# Appendix A. Landau–Zener normal form and branching of the Wigner measure at a conical intersection

## A.1 Premises and notation

For $q\in\mathbb R^2$ and a small parameter $\varepsilon>0$, consider

$$i\varepsilon\,\partial_t\psi=H\psi,\qquad H=-\frac{\varepsilon^2}{2}\Delta+V(q),\qquad V(q)=q_1\sigma_z+q_2\sigma_x=\begin{pmatrix}q_1&q_2\\q_2&-q_1\end{pmatrix}.\tag{A1}$$

The eigenvalues $\pm|q|$ of $V$ form the upper and lower sheets, with projectors $\Pi_\pm=\frac12(1\pm V/|q|)$. The sheets touch at the apex $q=0$. We write $q\times p=q_1p_2-q_2p_1$, and $\|\cdot\|$ is the $L^2$ norm. The symbol $\tilde O(a)$ denotes a quantity bounded by $Ca|\log\varepsilon|^n$, with $C$ and $n$ independent of $\varepsilon$.

Since $V$ grows linearly, $H$ is essentially self-adjoint (Faris–Lavine theorem) and the evolution is unitary. If a trial function $\tilde\psi$ leaves the residual $r=(i\varepsilon\partial_t-H)\tilde\psi$, Duhamel's formula gives

$$\|\psi(t)-\tilde\psi(t)\|\le\|\psi(t')-\tilde\psi(t')\|+\frac1\varepsilon\int_{t'}^{t}\|r\|\,dt''.\tag{A2}$$

The branching rule is derived for $\varepsilon\to0$ under three premises.

1. The incoming state is a wave packet on one sheet, of width $\sqrt\varepsilon$ in position and momentum and with a Schwartz profile, or a statistical mixture of such packets with weights independent of $\varepsilon$.
2. The centre of a packet reaches the apex at $t=0$ with a speed $v>0$ independent of $\varepsilon$. Offsets of order $\sqrt\varepsilon$ are contained in the profile.
3. Times are restricted to $|t|\le t_0<v$, so that there is a single passage.

If $R_\alpha$ is the plane rotation by $\alpha$, then $V(R_\alpha q)=R_{\alpha/2}V(q)R_{-\alpha/2}$. A rotation of the coordinates is thus compensated by a constant rotation of the two components, and the momentum at the apex may be taken as $v\hat e$ with $\hat e=(1,0)$.

## A.2 Transport away from the apex

The Wigner matrix is

$$W(t,q,p)=\frac1{(2\pi)^2}\int e^{-ip\cdot\xi}\,\psi\!\left(t,q+\tfrac{\varepsilon\xi}{2}\right)\psi^\dagger\!\left(t,q-\tfrac{\varepsilon\xi}{2}\right)d\xi .$$

Differentiate it with (A1). By linearity $V(q\pm\varepsilon\xi/2)=V(q)\pm\varepsilon V(\xi)/2$, and a factor $\xi_j$ under the integral becomes $i\partial_{p_j}$. With braces for the anticommutator,

$$\partial_tW+p\cdot\nabla_qW=\frac{[V,W]}{i\varepsilon}+\frac12\sum_j\{\partial_jV,\partial_{p_j}W\}.\tag{A3}$$

For normalised states, a subsequence of $W$ converges as a distribution to a positive semidefinite matrix measure $\mu$, the Wigner measure. Multiplying (A3) by $\varepsilon$ and passing to the limit gives $[V,\mu]=0$. Hence $\mu=\mu_+\Pi_++\mu_-\Pi_-$ for $q\ne0$.

Next take the trace of (A3) with $\Pi_\pm$, which removes the commutator, and then pass to the limit. Differentiating $\Pi_\pm^2=\Pi_\pm$ shows that $\nabla\Pi_\pm$ is off-diagonal in the eigenbasis of $V$, so its trace with $\mu$ vanishes. Since $\operatorname{tr}(\Pi_\pm\partial_jV)=\pm q_j/|q|$,

$$\partial_t\mu_\pm+p\cdot\nabla_q\mu_\pm\mp\frac{q}{|q|}\cdot\nabla_p\mu_\pm=0\qquad(q\neq0).\tag{A4}$$

The diagonal components therefore follow the flows of $h_\pm=|p|^2/2\pm|q|$. The forces are central and conserve $q\times p$. Along the flows, $d|q|^2/dt=2\,q\cdot p$ and $d(q\cdot p)/dt=|p|^2\mp|q|$. Where $|p|^2>|q|$, a zero of $q\cdot p$ is consequently a minimum of the gap $2|q|$. The distance from the apex at that point is the impact parameter

$$\delta=|q\times p|/|p|.\tag{A5}$$

Equation (A4) leaves open what happens to weight that reaches $q=0$. To find this we construct the solution through the passage.

## A.3 Moving frames

Let $e_1$ and $e_{-1}$ be the constant vectors with $\sigma_ze_m=me_m$ and $\sigma_xe_m=e_{-m}$. On the axis $q_2=0$ they are eigenvectors of $V$ with eigenvalues $mq_1$. The position, momentum and action for motion in the potential $mq_1$ are

$$x_m=vt-\frac{mt^2}{2},\qquad p_m=v-mt,\qquad A_m=\frac{v^2t}{2}-mvt^2+\frac{m^2t^3}{3}.$$

For $m=\pm1$ the curve $\gamma_m(t)=(x_m\hat e,p_m\hat e)$ is a trajectory of $h_+$ when $mt>0$ and of $h_-$ when $mt<0$. The value $m=0$ describes free motion. Premise 3 ensures $|x_m|\ge v|t|/2$.

Define the norm-preserving maps

$$\Phi_m[u](q)=\varepsilon^{-1/2}\,e^{i[A_m+p_m(q_1-x_m)]/\varepsilon}\,u(t,y),\qquad y=\frac{q-x_m\hat e}{\sqrt\varepsilon}.$$

The time derivative of the square bracket in the exponent is $-p_m^2/2-mq_1$. On inserting $\psi=\Phi_m[u]$ into (A1), the terms in $p_m^2/2$ and in $p_m\partial_{y_1}u$ cancel, and

$$i\varepsilon\,\partial_tu=\Big[-\frac\varepsilon2\Delta_y+V(q)-mq_1\Big]u,\qquad q=x_m\hat e+\sqrt\varepsilon\,y.\tag{A6}$$

We split the time axis at $|t|=S\sqrt\varepsilon$, with $S\ge1$ to be chosen later. The frames $m=\pm1$ serve outside this interval and the frame $m=0$ inside.

## A.4 The outer solutions

For $m=\pm1$ write $x=x_m$ and try

$$u=w\,(e_m+g\,e_{-m}),\qquad g=m\Big(\frac{\sqrt\varepsilon\,y_2}{2x}-\frac{\varepsilon\,y_1y_2}{2x^2}\Big).$$

Direct multiplication gives

$$(V-mq_1)(e_m+ge_{-m})=m\Big(\frac{\varepsilon y_2^2}{2x}-\frac{\varepsilon^{3/2}y_1y_2^2}{2x^2}\Big)e_m+\frac{\varepsilon^{3/2}y_1^2y_2}{x^2}\,e_{-m}.\tag{A7}$$

The terms of order $\varepsilon$ in (A6) cancel if the scalar $w$ obeys

$$i\partial_tw=\Big[\frac{|k|^2}{2}+\frac{m\,y_2^2}{2x}\Big]w,\qquad k=-i\nabla_y.\tag{A8}$$

To remove the singularity at $t=0$, set

$$w=e^{-im\theta y_2^2/2}\,\tilde w,\qquad\theta=\frac1v\log\left|\frac{t}{1-mt/(2v)}\right|,\qquad\dot\theta=\frac1x .$$

Then $i\partial_t\tilde w=\frac12[k_1^2+(k_2-m\theta y_2)^2]\tilde w$. This Hamiltonian is quadratic, and its coefficients grow like $\log^2|t|$, which is integrable at $t=0$. The Heisenberg equations for $y$ and $k$ are therefore linear with integrable coefficients. By Gronwall's inequality, the norms of $\tilde w$ with any number of factors $y$ and $k$ stay bounded up to $t=0$.

It follows that $\tilde w$ has a Schwartz limit $F(y)$ at $t=0$, which may be prescribed freely. We call it the apex profile. If the norms of $F$ just described are $\tilde O(1)$, so are those of $w$ for $|t|\ge\sqrt\varepsilon$, and in that range

$$w=|t|^{-im\lambda}F(y)+\tilde O(|t|),\qquad\lambda=\frac{y_2^2}{2v}.\tag{A9}$$

Using (A7), (A8) and $\Delta_yg=0$, the residual of the trial function in (A6) is

$$r=\frac{m\varepsilon^{3/2}y_1y_2^2}{2x^2}\,w\,e_m+\Big[\varepsilon\Big(i\dot gw+\frac{my_2^2}{2x}gw+\nabla_yg\cdot\nabla_yw\Big)-\frac{\varepsilon^{3/2}y_1^2y_2}{x^2}w\Big]e_{-m}.$$

For $\sqrt\varepsilon\le|t|\le t_0$ each term has norm $\tilde O(\varepsilon^{3/2}/t^2)$. By (A2), the error accumulated over $S\sqrt\varepsilon\le|t|\le t_0$ is $\tilde O(1/S)$. The admixture $gw$ is also $\tilde O(1/S)$ there.

## A.5 The normal form

In the frame $m=0$, put $t=\sqrt\varepsilon\,s$. Dividing (A6) by $\sqrt\varepsilon$ gives

$$i\partial_su=V(vs\,\hat e+y)\,u-\frac{\sqrt\varepsilon}{2}\Delta_yu.\tag{A10}$$

Without the last term, $y$ is a parameter. In the shifted time $\tau=s+y_1/v$ the equation becomes the Landau–Zener normal form

$$i\frac{dc}{d\tau}=\begin{pmatrix}v\tau&y_2\\y_2&-v\tau\end{pmatrix}c,\qquad c=c_1e_1+c_{-1}e_{-1}.\tag{A11}$$

To bound the omitted term, note that the propagator of (A11) is unitary and that $\partial_{y_j}V$ has norm one. Differentiating Duhamel's formula shows that on $|s|\le S$ the first and second $y$-derivatives of the propagator are bounded by $2S$ and $4S^2$. For data at $s=-S$ whose $n$th derivatives are $\tilde O(S^n)$, the Laplacian of the solution is thus $\tilde O(S^2)$. Integration over the interval shows that replacing (A10) by (A11) costs $\tilde O(\sqrt\varepsilon\,S^3)$.

Eliminating $c_1$ from (A11) gives

$$c_{-1}''+(v^2\tau^2+y_2^2-iv)\,c_{-1}=0.$$

With $\zeta=\sqrt{2v}\,e^{3\pi i/4}\tau$ this is Weber's equation $D''+(\kappa+\frac12-\zeta^2/4)D=0$ of index $\kappa=i\lambda$. Its solution $D_\kappa$, the parabolic cylinder function, satisfies $D_\kappa'+\zeta D_\kappa/2=\kappa D_{\kappa-1}$. The second row of (A11) then supplies $c_1$:

$$c_{-1}=e^{-\pi\lambda/4}D_{i\lambda}(\zeta),\qquad c_1=e^{-\pi\lambda/4-i\pi/4}\,\frac{y_2}{\sqrt{2v}}\,D_{i\lambda-1}(\zeta).$$

For large $|\zeta|$ the standard expansion is $D_\kappa\sim\zeta^\kappa e^{-\zeta^2/4}$ in the sector $|\arg\zeta|<3\pi/4$. In the sector $\pi/4<\arg\zeta<5\pi/4$, the term $-\sqrt{2\pi}\,e^{i\pi\kappa}\zeta^{-\kappa-1}e^{\zeta^2/4}/\Gamma(-\kappa)$ is added. Negative $\tau$ corresponds to $\arg\zeta=-\pi/4$ and positive $\tau$ to $\arg\zeta=3\pi/4$. With $\chi_m=e^{-imv\tau^2/2}\,|\sqrt{2v}\,\tau|^{-im\lambda}$ we obtain

$$c\sim\chi_{-1}e_{-1}\quad(\tau\to-\infty),\qquad c\sim e^{-\pi\lambda}\chi_{-1}e_{-1}+B\chi_1e_1\quad(\tau\to+\infty),\tag{A12}$$

where

$$B=\sqrt{\frac\pi v}\;\frac{y_2\,e^{-\pi\lambda/2-i\pi/4}}{\Gamma(1-i\lambda)},\qquad|B|^2=1-e^{-2\pi\lambda}.\tag{A13}$$

The modulus follows from $|\Gamma(1-i\lambda)|^2=\pi\lambda/\sinh\pi\lambda$. The function $B$ is smooth in $y_2$, and by Stirling's formula its derivatives are polynomially bounded.

## A.6 Matching

At $s=\pm S$ we express an outer solution in the frame $m=0$. The two variables $y$ differ by $m\sqrt\varepsilon\,s^2\hat e/2$, and the phase of $\Phi_m$ exceeds that of $\Phi_0$ by

$$-m\Big(\frac{vs^2}{2}+sy_1\Big)-\frac{m^2\sqrt\varepsilon\,s^3}{6}.$$

By (A9), an outer solution with apex profile $F$ therefore reads

$$u=\varphi_mF\,e_m+\tilde O\big(S^{-1}+\sqrt\varepsilon\,S^3\big),\qquad\varphi_m=e^{-im(vs^2/2+sy_1)}\,|\sqrt\varepsilon\,s|^{-im\lambda}.\tag{A14}$$

The $n$th derivatives of its leading term are $\tilde O(S^n)$, as Section A.5 requires.

Let the incoming packet lie on the upper sheet: $\psi(-t_0)=\Phi_{-1}[we_{-1}]$, with an apex profile $f$ that is normalised and independent of $\varepsilon$. Since $v\tau^2/2=vs^2/2+sy_1+y_1^2/(2v)$, the solution of (A11) that matches it is

$$u=f(y)\,\Big(\frac{\varepsilon}{2v}\Big)^{i\lambda/2}e^{-iy_1^2/(2v)}\,c(\tau).$$

The remainders in (A12) must be controlled in $y$. By (A7), the function $\varphi_m(e_m+ge_{-m})$, with $x$ replaced by $\sqrt\varepsilon\,vs$ in $g$, solves (A11) up to a residual bounded by a polynomial in $y$ divided by $s^2$. Integrating from $|s|=S$ to infinity bounds the remainders by a polynomial divided by $S$. After multiplication by the Schwartz function $f$ they are $O(1/S)$ in norm.

Comparing (A12) with (A14) at $s=S$ now gives the two outgoing apex profiles:

$$F_{-1}=e^{-\pi\lambda}f,\qquad F_1=B\,\Big(\frac{\varepsilon}{2v}\Big)^{i\lambda}e^{-iy_1^2/v}f.\tag{A15}$$

Their weighted derivative norms are $\tilde O(1)$, so Section A.4 applies to both. All errors together are $\tilde O(S^{-1}+\sqrt\varepsilon\,S^3)$, and the choice $S=\varepsilon^{-1/8}$ balances the two terms. For fixed $0<t\le t_0$,

$$\psi(t)=\Phi_1[w_1e_1]+\Phi_{-1}[w_{-1}e_{-1}]+\tilde O(\varepsilon^{1/8}),\tag{A16}$$

where $w_m$ solves (A8) with apex profile $F_m$. For $t>0$ the first packet is on the upper sheet and the second is on the lower sheet.

## A.7 Branching of the Wigner measure

Each packet has a spread $\tilde O(\sqrt\varepsilon)$ in $q$ and $p$, so its Wigner measure is a point mass at $\gamma_m(t)$. All normalised $f$ give the same incoming measure, whereas the outgoing weights $\|F_m\|^2$ depend on $f$. The measure $\mu$ must therefore be refined to give a closed rule.

We add the variable $\eta=(q\times p)/\sqrt\varepsilon$. Let $L=q\times(-i\varepsilon\nabla_q)$, and define two-scale measures $\nu_\pm$ by

$$\int a(q,p)\,\phi(\eta)\,d\nu_\pm=\lim_{\varepsilon\to0}\big\langle\psi,\operatorname{Op}(a\Pi_\pm)\,\phi(L/\sqrt\varepsilon)\,\psi\big\rangle .$$

Here $\operatorname{Op}$ is Weyl quantisation, $a$ and $\phi$ are smooth with compact support, and $a$ vanishes near $q=0$.

In the frame $m$, the operator $L/\sqrt\varepsilon$ acts as

$$\Lambda+\sqrt\varepsilon\,(y_1k_2-y_2k_1),\qquad\Lambda=x_mk_2-p_my_2 .$$

The second term is $\tilde O(\sqrt\varepsilon)$ on the packets and drops out of the limit. Under (A8), $\dot y_2=k_2$ and $\dot k_2=-my_2/x_m$, so that

$$\dot\Lambda=p_mk_2-my_2+my_2-p_mk_2=0 .$$

The distribution of $\Lambda$ can thus be evaluated at $t\to0$. On $\tilde w$ it acts as $x_m(k_2-m\theta y_2)-p_my_2$, which tends to $-vy_2$ because $x_m\theta\to0$. Hence $\eta$ is distributed as $-vy_2$ under the density $|F|^2$, and the incoming density is

$$\rho(\eta)=\frac1v\int|f(y_1,-\eta/v)|^2\,dy_1 .$$

By (A13) and (A15), $|F_{-1}|^2=T|f|^2$ and $|F_1|^2=(1-T)|f|^2$, with

$$T=e^{-2\pi\lambda}=e^{-\pi\eta^2/v^3}.$$

The incoming measure $\nu_+$, with density $\rho$ on $\gamma_{-1}$, therefore splits into $\nu_-$ with density $T\rho$ on $\gamma_{-1}$ and $\nu_+$ with density $(1-T)\rho$ on $\gamma_1$.

If $(c_1,c_{-1})$ solves (A11), so does $(\bar c_{-1},-\bar c_1)$. This second solution enters on the lower sheet and gives the same probabilities. The measures are linear in the density matrix, so for every mixture admitted by premise 1 their limits at $t\to0^-$ and $t\to0^+$ obey

$$\begin{pmatrix}\nu_+\\\nu_-\end{pmatrix}_{\rm out}=\begin{pmatrix}1-T&T\\T&1-T\end{pmatrix}\begin{pmatrix}\nu_+\\\nu_-\end{pmatrix}_{\rm in}.\tag{A17}$$

The exchange takes place within $|t|\le\varepsilon^{3/8}$, an interval that shrinks to a point. It may thus be assigned to $\tau=0$, where the gap of (A11) is smallest and $q=\sqrt\varepsilon\,(0,y_2)$ is perpendicular to the momentum. For trajectories within $O(\sqrt\varepsilon)$ of the centre, energy conservation gives $|p|=v+O(\sqrt\varepsilon)$ at that point, so $v$ may be replaced by $|p|$ without changing the limit.

**Result.** Under premises 1–3 and for $\varepsilon\to0$, the diagonal Wigner components follow the flows of $|p|^2/2\pm|q|$ and exchange weight according to (A17) at $q\cdot p=0$, with

$$\boxed{\,T=\exp\Big(-\frac\pi\varepsilon\,\frac{|q\times p|^2}{|p|^3}\Big)=\exp\Big(-\frac{\pi\delta^2}{\varepsilon|p|}\Big)\,}\tag{A18}$$

For fixed $0<T_0<1$, the condition $T\ge T_0$ is equivalent to $\delta\le\sqrt{\varepsilon|p|\log(1/T_0)/\pi}$. A transfer of order one thus requires an impact parameter of order $\sqrt\varepsilon$ or less.

## A.8 Illustration: a two-mode model of the ethylene cation

Model an ethylene cation, as an ion of a hydrocarbon process plasma, by two electronic states, a tuning coordinate $X_1$ and a coupling coordinate $X_2$:

$$H=-\frac{\hbar^2}{2M}\Delta_X+K\,(X_1\sigma_z+X_2\sigma_x).$$

We assume a common effective mass $M$ = 6 amu, a common slope $K$ = 2 eV/Å, and a packet arriving on the upper sheet with energy $E$ = 1 eV above the apex. The results below are those of this model, obtained from the limiting formula (A18).

The speed at the apex is $v_0=\sqrt{2E/M}$ = 5.67 km/s. Measure lengths in units of $\ell=2E/K$ = 1 Å, energies in units of $K\ell$, and times in units of $\ell/v_0$ = 17.6 fs. The Schrödinger equation then takes the form (A1), with $v=1$ and $\varepsilon=\hbar/\sqrt{MK\ell^3}$ = 0.0187. For an impact parameter $b=\ell\delta$, equation (A18) becomes

$$T(b)=e^{-b^2/d^2},\qquad d=\ell\sqrt{\frac\varepsilon\pi}=\sqrt{\frac{\hbar v_0}{\pi K}},$$

with $d$ = 0.0771 Å. The minimal gap at $b=d$ is $2Kd$ = 0.308 eV.

Let $|f|^2$ be Gaussian in $X_2=\ell\sqrt\varepsilon\,y_2$, with mean $b_0$ and an assumed standard deviation $\beta$ = 0.06 Å. Completing the square gives the weight transferred to the lower sheet:

$$P=\int T(b)\,\frac{e^{-(b-b_0)^2/(2\beta^2)}}{\sqrt{2\pi}\,\beta}\,db=\frac{d}{\sqrt{d^2+2\beta^2}}\,\exp\Big(-\frac{b_0^2}{d^2+2\beta^2}\Big).$$

| $b_0$ (Å) | $T(b_0)$ | $P$ (lower sheet) | $1-P$ (upper sheet) |
|---|---|---|---|
| 0 | 1 | 0.672 | 0.328 |
| 0.05 | 0.657 | 0.556 | 0.444 |
| 0.1 | 0.186 | 0.314 | 0.686 |
| 0.2 | 0.0012 | 0.032 | 0.968 |

A packet aimed at the apex leaves the weight 0.328 on the upper sheet, although its central trajectory has $T=1$. At $b_0$ = 0.2 Å the packet transfers 27 times the weight $T(b_0)$, because its flank reaches smaller impact parameters than its centre does.

The transfer curve becomes lower and broader as the packet widens, so that $P$ lies below $T(b_0)$ for a nearly central passage and above it for a distant one. The figure shows both against $b_0$ at fixed $d$ = 0.0771 Å, for the assumed $\beta$ = 0.06 Å and for half and twice that width. The narrowest packet comes closest to the value for its central trajectory, which is recovered for $\beta\ll d$.

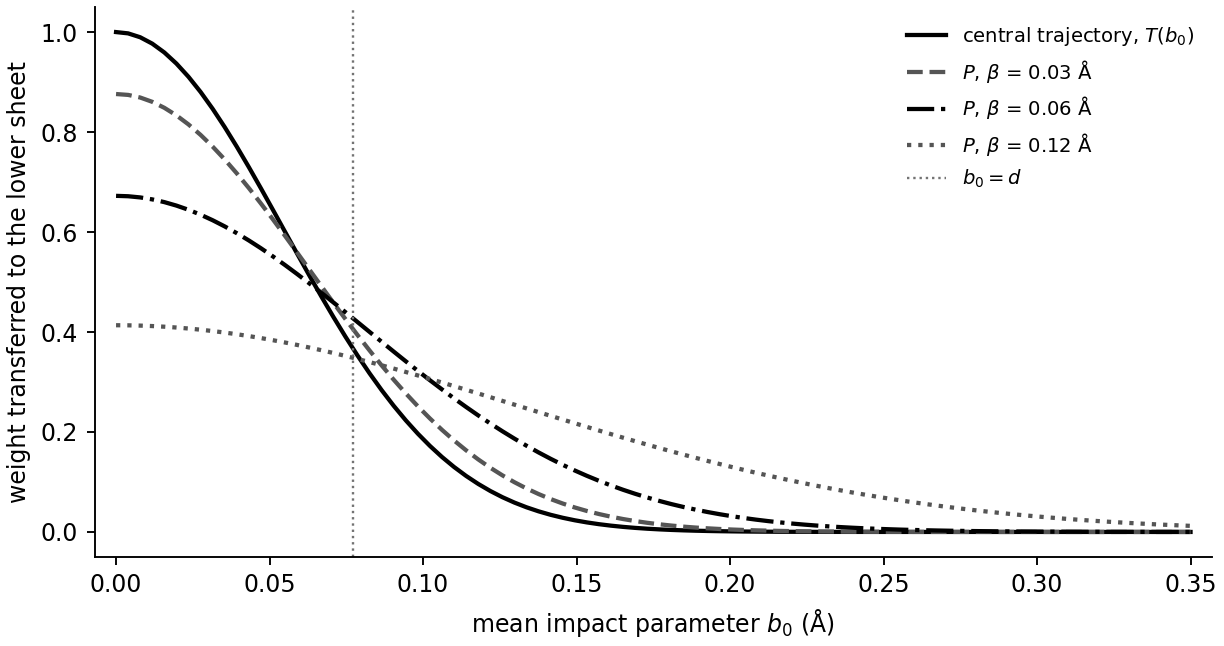

